Effective diffusivity across a linear pressure profile

Student: Take an oxide film on silicon, with oxidant diffusing through it. The pressure is p_i at the silicon and zero at the outer surface, and the diffusivity falls with pressure. I would average the diffusivity over the thickness and put that average into the flux. Why should that fail?

Lecturer: Because the flux fixes which average is needed, and the arithmetic one is the wrong one. Let us state the premises first, so that each can be challenged.

(a) The film is planar, at rest, and of fixed thickness L. The coordinate x runs from the outer surface, x = 0, to the silicon interface, x = L. A positive flux J points towards the silicon.

(b) The oxidant is dissolved O₂ at low concentration C(x), counted in molecules per volume of oxide. Its boundary values are C(0) = C_s and C(L) = C_i.

(c) The state is steady, and O₂ is neither consumed nor released inside the film.

(d) The temperature T is uniform. The local diffusivity is D = D₀ exp(−pV/kT), where k is the Boltzmann constant, V > 0 is a constant activation volume per molecule, and D₀ is a constant.

(e) The pressure p is the excess over the ambient pressure, positive in compression. It is linear: p(x) = p_i x/L, with p_i > 0.

(f) The solubility of O₂ in the oxide does not depend on p.

Student: Premise (f) looks idle. You have already said how the diffusivity depends on pressure.

Lecturer: It decides the form of the flux law. For a dilute solute the chemical potential is

μ = μ° + kT ln(C/C°),

with a constant reference concentration C°. Equilibrium with a gas of chemical potential μ_g requires μ = μ_g, so the dissolved concentration is

C_eq = C° exp[(μ_g − μ°)/kT].

At fixed μ_g and T this is independent of pressure if, and only if, μ° is independent of pressure. By (f), then, μ° has the same value at every x.

The linear transport law with the Einstein mobility D/kT reads

J = −(D C/kT) dμ/dx.

Since μ° is uniform, dμ/dx = (kT/C) dC/dx, and therefore

J = −D(x) dC/dx.   (1)

If μ° varied with position, the same law would give the further term −(D C/kT) dμ°/dx. Premise (f) removes it.

Student: When D varies in space, I could also write J = −d(DC)/dx. That reduces to the same law for constant D.

Lecturer: Test it at zero flux. Your form then makes DC constant, so C is proportional to 1/D, that is, to exp(+pV/kT). The equilibrium concentration would rise with pressure, which contradicts (f). Equation (1) gives a uniform C at zero flux, as (f) demands.

Student: But a pressure that slows the molecules should also make them collect where they are slow.

Lecturer: Follow the hops. Let the molecules sit on planes of sites a distance a apart, at x = ja, with L = Na. All sites have the same free energy, by (f). Pressure raises the saddle between two planes by pV. The barrier from plane j to plane j + 1 is then the same as the barrier back, so both hops have the same rate w_j per molecule.

Plane j holds aC_j molecules per area. The net flux across the saddle is

J = w_j a (C_j − C_{j+1}) = D_j (C_j − C_{j+1})/a,   with D_j = w_j a².

Equal concentrations give no net flux, however slow the hops are. Slow hopping delays entry and exit alike, so it causes no accumulation in equilibrium.

Student: Then how does the slow region make itself felt?

Lecturer: Through the concentration difference it needs to pass a given flux. Solve for that difference and add up all the hops:

C_s − C_i = J Σ a/D_j,   j = 0, …, N − 1.

The contributions a/D_j add like resistances in series. When a tends to zero at fixed L and D₀, the sum becomes the integral of dx/D.

The continuum law gives the same statement directly. By (c), conservation of molecules requires dJ/dx = 0, so J is one constant throughout the film. Divide equation (1) by D and integrate from 0 to L:

J ∫₀ᴸ dx/D(x) = C_s − C_i.   (2)

Student: And the effective diffusivity is whatever makes this look like a uniform film?

Lecturer: Yes, that is its definition:

J = D_eff (C_s − C_i)/L.   (3)

Comparing (2) with (3) gives

1/D_eff = (1/L) ∫₀ᴸ dx/D(x).   (4)

So D_eff is the harmonic mean of D over the thickness. Neither C_s nor C_i appears in it.

Now insert the profile. Define

u = p_i V/kT,   s = x/L.

From (d) and (e), D = D₀ exp(−us), and dx = L ds. Equation (4) becomes

D₀/D_eff = ∫₀¹ exp(us) ds = [exp(us)/u]₀¹ = (exp(u) − 1)/u.

The inverse is the result:

D_eff/D₀ = u/(exp(u) − 1).   (5)

Student: At u = 0 that reads zero over zero.

Lecturer: Take the limit. Since exp(u) − 1 = u + u²/2 + u³/6 + …, the ratio is

D_eff/D₀ = 1 − u/2 + u²/12 + …

and it tends to 1. A film without pressure recovers D₀. The first correction, −u/2, is that of a uniform film at the mean pressure p_i/2, because exp(−u/2) = 1 − u/2 + u²/8 + …. The two expressions part at second order.

Student: Then why not use the diffusivity at the mean pressure throughout? It is simpler.

Lecturer: Compare all three candidates. Your first proposal, the arithmetic mean, is

D_av/D₀ = ∫₀¹ exp(−us) ds = (1 − exp(−u))/u.

Your second, the value at mid-thickness, is

D_mid/D₀ = exp(−u/2).

Divide the second by (5):

D_mid/D_eff = exp(−u/2)(exp(u) − 1)/u = 2 sinh(u/2)/u.

For the first, use (1 − exp(−u))(exp(u) − 1) = exp(u) − 2 + exp(−u) = 4 sinh²(u/2). Then

D_av/D_eff = [2 sinh(u/2)/u]².

For y > 0, sinh y > y, so both ratios exceed 1 when u > 0. The second ratio is the square of the first, which gives the order

D_eff < D_mid < D_av.

Both of your proposals overestimate the flux for the same boundary concentrations.

Student: Could I go to the other extreme and let the slowest layer, right at the silicon, set the flux?

Lecturer: That would put D(L) = D₀ exp(−u) in place of D_eff. Rewrite (5) as

D_eff/D₀ = exp(−u) · u/(1 − exp(−u)).

For u > 0, 1 − exp(−u) < u, so the second factor exceeds 1 and D_eff > D(L). Your estimate is too low. At large u the second factor approaches u itself, so the ratio D_eff/D(L) grows without bound as u increases. The reason is that the layer in which D stays close to D(L) gets thinner: D rises by a factor e over the distance L/u from the interface.

The comparison of D_eff with your three estimates is plotted against u, with every diffusivity in units of D₀ on a logarithmic scale. D(L) lies below D_eff, while D_mid and D_av lie above it, and the curves spread apart as u increases. D_mid runs midway between D_eff and D_av on this scale, because D_av/D_eff is the square of D_mid/D_eff.

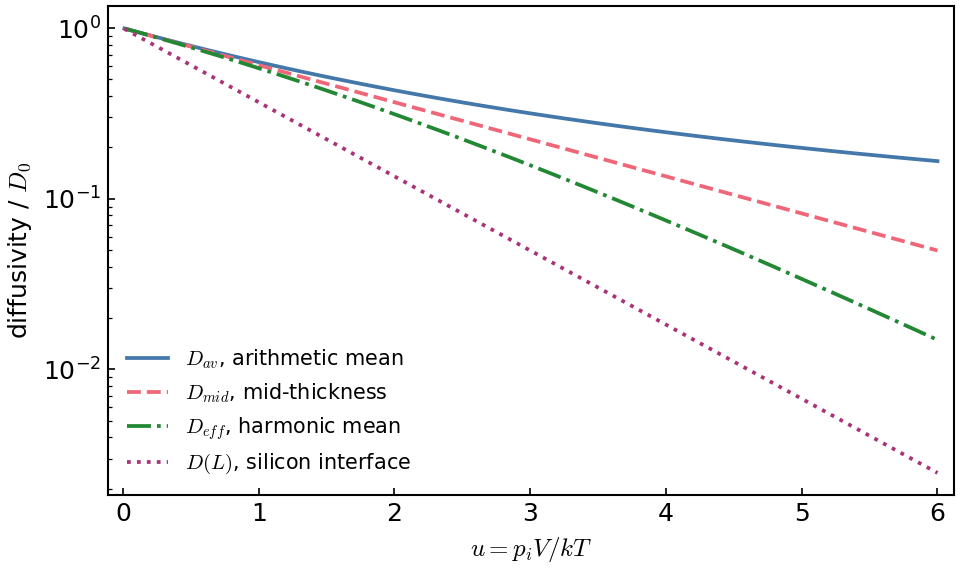

Student: Show me that the concentration really adjusts itself to keep the flux constant.

Lecturer: Integrate (1) from 0 to x instead of to L. The drop up to x is J times the integral of dx/D up to x, which gives

C(x) = C_s − (C_s − C_i) (exp(ux/L) − 1)/(exp(u) − 1).   (6)

At x = 0 this is C_s, and at x = L it is C_i. Its slope is

dC/dx = −(C_s − C_i)(u/L) exp(ux/L)/(exp(u) − 1).

Multiply by −D₀ exp(−ux/L). The exponentials in x cancel, and what remains is

J = D₀ (C_s − C_i) u/[L(exp(u) − 1)],

which is (3) with (5). The gradient steepens by the same factor by which the diffusivity falls.

Student: So most of the drop should lie near the silicon. Where has half of it occurred?

Lecturer: Set the fraction in (6) equal to 1/2. Then exp(us) = (1 + exp(u))/2, and the position is

s_h = (1/u) ln[(1 + exp(u))/2].   (7)

The arithmetic mean of 1 and exp(u) exceeds their geometric mean exp(u/2) for u > 0, so s_h > 1/2. Half the drop is confined to the fraction 1 − s_h of the thickness next to the silicon.

Student: What if the pressure were highest at the outer surface instead?

Lecturer: Replace s by 1 − s in the exponent. The integral of exp[u(1 − s)] from 0 to 1 is again (exp(u) − 1)/u, so D_eff is unchanged. The concentration profile does change, because the steep part moves to the outer surface. Resistances in series have the same sum in either order.

Student: Then oxidation slows by exactly the factor in (5). I can multiply the growth rate by it.

Lecturer: That needs equal boundary concentrations with and without pressure, and the interface reaction can shift C_i. Suppose the silicon consumes O₂ at the rate κC_i per area, where κ is independent of pressure, and let C_s be fixed. In the steady state

J = κC_i = D_eff (C_s − C_i)/L.

Put C_i = J/κ into the second expression and solve for J:

J = C_s/(1/κ + L/D_eff).

Let J₀ be the flux at p_i = 0, and write r = D_eff/D₀ and b = κL/D₀. Then

J/J₀ = (1 + b)/(1 + b/r).   (8)

Student: That looks as if pressure could hurt more than r itself.

Lecturer: Subtract r and see:

J/J₀ − r = (1 − r)/(1 + b/r).

For u > 0 we have r < 1, because the integral of exp(us) over the unit interval exceeds 1. The difference is therefore positive, and the flux falls by less than the factor r suggests. When b tends to infinity, diffusion controls the flux and J/J₀ tends to r. When b tends to zero, the reaction controls it and J/J₀ tends to 1.

Student: One more objection. The activation volume sits in an exponent. How strongly does an error in V spread into the result?

Lecturer: At fixed p_i and T, u is proportional to V. Take the logarithm of (5), ln r = ln u − ln(exp(u) − 1), and differentiate with respect to ln u:

S = d ln r/d ln u = 1 − u/(1 − exp(−u)).   (9)

A small relative change in V is multiplied by S. Since u > 1 − exp(−u) for u > 0, S is negative, and a larger V gives a smaller D_eff.

Student: Now put in numbers: a dry oxide on silicon at 800 °C, with 1 GPa at the interface.

Lecturer: We also need V. I assume V = 30 Å³ per molecule, so the numbers belong to this model oxide. The absolute temperature is 1073.15 K, which gives

kT = 0.0925 eV,
p_i V = 0.187 eV,
u = p_i V/kT = 2.02.

Equation (5) then yields

D_eff/D₀ = 0.308.

Student: And the estimates I proposed?

Lecturer: In units of D₀, they are:

value at the silicon interface: 0.132
value at the mean pressure: 0.363
arithmetic mean: 0.429

The first lies below D_eff and the other two lie above it, in the order derived. By (7), half the concentration drop has occurred at s_h = 0.719, so the other half falls within the 28.1 percent of the thickness next to the silicon. By (9), S = −1.33: to first order, raising the assumed V by 1 percent lowers D_eff by 1.33 percent.

For the same boundary concentrations, the model film passes 30.8 percent of the flux it would pass without pressure. It resists diffusion like a pressure-free film 3.25 times as thick.